# Inferring cell resistances and node capacitance from settled readings and a minimum write pulse

## Model and conventions

- The high node of an SRAM cell has voltage $V(t)$ and constant capacitance $C$ to ground. It starts at $V(0)=V_{DD}$.
- During the wordline pulse the access transistor is a resistor $R_a$ to a bitline at 0 V. The pull-up is a resistor $R_p$ to $V_{DD}$.
- The pulse is rectangular. The opposite node stays fixed until $V$ reaches the trip voltage $V_m<V_{DD}$.
- Write criterion: the minimum pulse $T$ satisfies $V(T)=V_m$.
- Every quoted uncertainty $u$ is one standard deviation. Errors of different readings are independent, and $V_{DD}$ is free of error.

## Problem

The readings below are made up for this exercise, in the form a circuit calculation would give them, and rounded. The supply is $V_{DD}=$ 0.80 V.

For the settled readings the feedback is opened: the pull-up stays on, the wordline stays high, and the node voltage $V_f$ and access current $I_f$ are read once they are constant. The pulse $T$ is read with the feedback closed.

| Reading | 77 K | 300 K | $u$ |
|---|---|---|---|
| $V_f$ (V) | 0.208 | 0.214 | 0.002 |
| $I_f$ (µA) | 35.9 | 26.1 | 0.3 |
| $V_m$ (V) | 0.400 | – | 0.005 |
| $T$ (ps) | 2.90 | – | 0.05 |

1. Find $R_a$ and $R_p$ at both temperatures.
2. Find $C$ at 77 K.
3. Derive the uncertainties. Which reading limits $C$?

## Solution

### Forward model

Current balance at the node:

$$C\frac{dV}{dt}=\frac{V_{DD}-V}{R_p}-\frac{V}{R_a}.$$

Multiply by $R_aR_p/(R_a+R_p)$:

$$\tau\frac{dV}{dt}=V_f-V,\qquad \tau=\frac{C R_aR_p}{R_a+R_p},\qquad V_f=\frac{V_{DD}R_a}{R_a+R_p}.$$

With $V(0)=V_{DD}$,

$$V(t)=V_f+(V_{DD}-V_f)e^{-t/\tau}.$$

Setting $V(T)=V_m$ gives

$$T=\tau L,\qquad L=\ln\frac{V_{DD}-V_f}{V_m-V_f}.$$

Since $V(t)>V_f$ at every finite $t$, a write needs $V_m>V_f$. The 77 K readings meet this condition.

In the settled state the capacitor carries no current, so both resistors carry

$$I_f=\frac{V_{DD}}{R_a+R_p}.$$

### Why the current is needed

Replace $R_a,R_p,C$ by $kR_a,kR_p,C/k$. Then $V_f$ and $\tau$ are unchanged, and so is $T$. Voltage and pulse readings therefore leave $k$ free; $I_f$ scales as $1/k$ and fixes it.

### Inversion

Ohm's law for each resistor in the settled state:

$$R_a=\frac{V_f}{I_f},\qquad R_p=\frac{V_{DD}-V_f}{I_f}.$$

Their parallel resistance is $V_f(V_{DD}-V_f)/(V_{DD}I_f)$. Dividing $\tau=T/L$ by it:

$$C=\frac{T\,I_f\,V_{DD}}{V_f(V_{DD}-V_f)\,L}.$$

At 77 K, $L=$ 1.13 and $\tau=$ 2.58 ps.

### Error propagation

To first order in the errors,

$$\frac{dR_a}{R_a}=\frac{dV_f}{V_f}-\frac{dI_f}{I_f},\qquad
\frac{dR_p}{R_p}=-\frac{dV_f}{V_{DD}-V_f}-\frac{dI_f}{I_f}.$$

Independent errors add in squares:

$$\left(\frac{u_{R_a}}{R_a}\right)^2=\left(\frac{u_V}{V_f}\right)^2+\left(\frac{u_I}{I_f}\right)^2,$$

$$\left(\frac{u_{R_p}}{R_p}\right)^2=\left(\frac{u_V}{V_{DD}-V_f}\right)^2+\left(\frac{u_I}{I_f}\right)^2.$$

$R_a$ and $R_p$ share the errors of $V_f$ and $I_f$, so the error of $C$ is derived from the readings directly. Differentiating $\ln C$:

$$\frac{dC}{C}=\frac{dT}{T}+\frac{dI_f}{I_f}+g_f\,dV_f+g_m\,dV_m,$$

$$g_m=\frac{1}{L(V_m-V_f)},$$

$$g_f=-\frac1{V_f}+\frac1{V_{DD}-V_f}-\frac{V_{DD}-V_m}{L(V_{DD}-V_f)(V_m-V_f)}.$$

Hence

$$\left(\frac{u_C}{C}\right)^2=\left(\frac{u_T}{T}\right)^2+\left(\frac{u_I}{I_f}\right)^2+(g_fu_V)^2+(g_mu_m)^2.$$

Contributions to $u_C/C$ at 77 K:

| Source | Contribution (%) |
|---|---|
| $T$ | 1.7 |
| $I_f$ | 0.84 |
| $V_f$ | 1.2 |
| $V_m$ | 2.3 |

The trip voltage contributes most. As $V_m\to V_f$ from above, $L(V_m-V_f)\to0$ and $g_m$ diverges: a cell close to write failure gives a poorly determined $C$ for a fixed $u_m$.

The plot below shows the four contributions against the trip voltage, with $V_f$, $I_f$, $\tau$ and the reading uncertainties held at their 77 K values and the pulse following from $T=\tau L$. The trip voltage limits $C$ up to $V_m=$ 0.466 V; above that the pulse reading does. Towards $V_f$ the contribution of $V_m$ rises steeply.

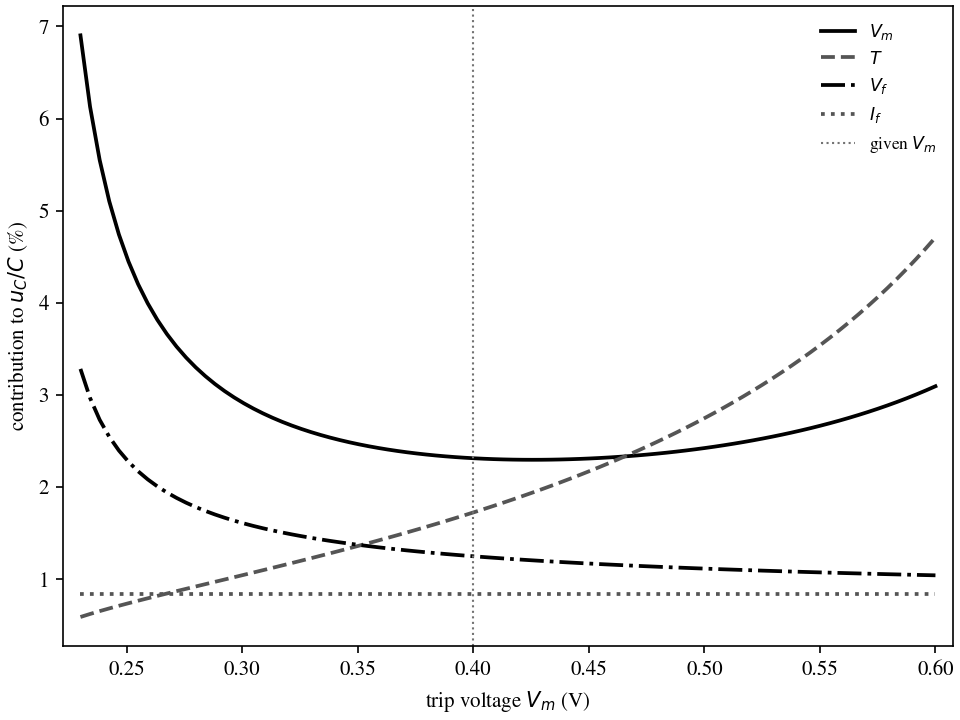

### Answer

| Parameter | 77 K | 300 K |
|---|---|---|
| $R_a$ (kΩ) | 5.79 ± 0.07 | 8.20 ± 0.12 |
| $R_p$ (kΩ) | 16.49 ± 0.15 | 22.45 ± 0.27 |
| $C$ (fF) | 0.601 ± 0.020 | – |

Cooling lowers both on-resistances of this model cell. Each drop exceeds the sum of the two uncertainties involved. The ratios of cold to warm resistance are 0.707 for the access path and 0.734 for the pull-up.

At 77 K three parameters were found from $V_f$, $I_f$ and $T$ at the given $V_m$. The fit is exact by construction, so these readings do not test the model. A second pair $(V_m',T')$ would, through

$$\frac{T'}{T}=\frac{\ln[(V_{DD}-V_f)/(V_m'-V_f)]}{\ln[(V_{DD}-V_f)/(V_m-V_f)]},$$

a relation free of $R_a$, $R_p$ and $C$ once $V_f$ is read.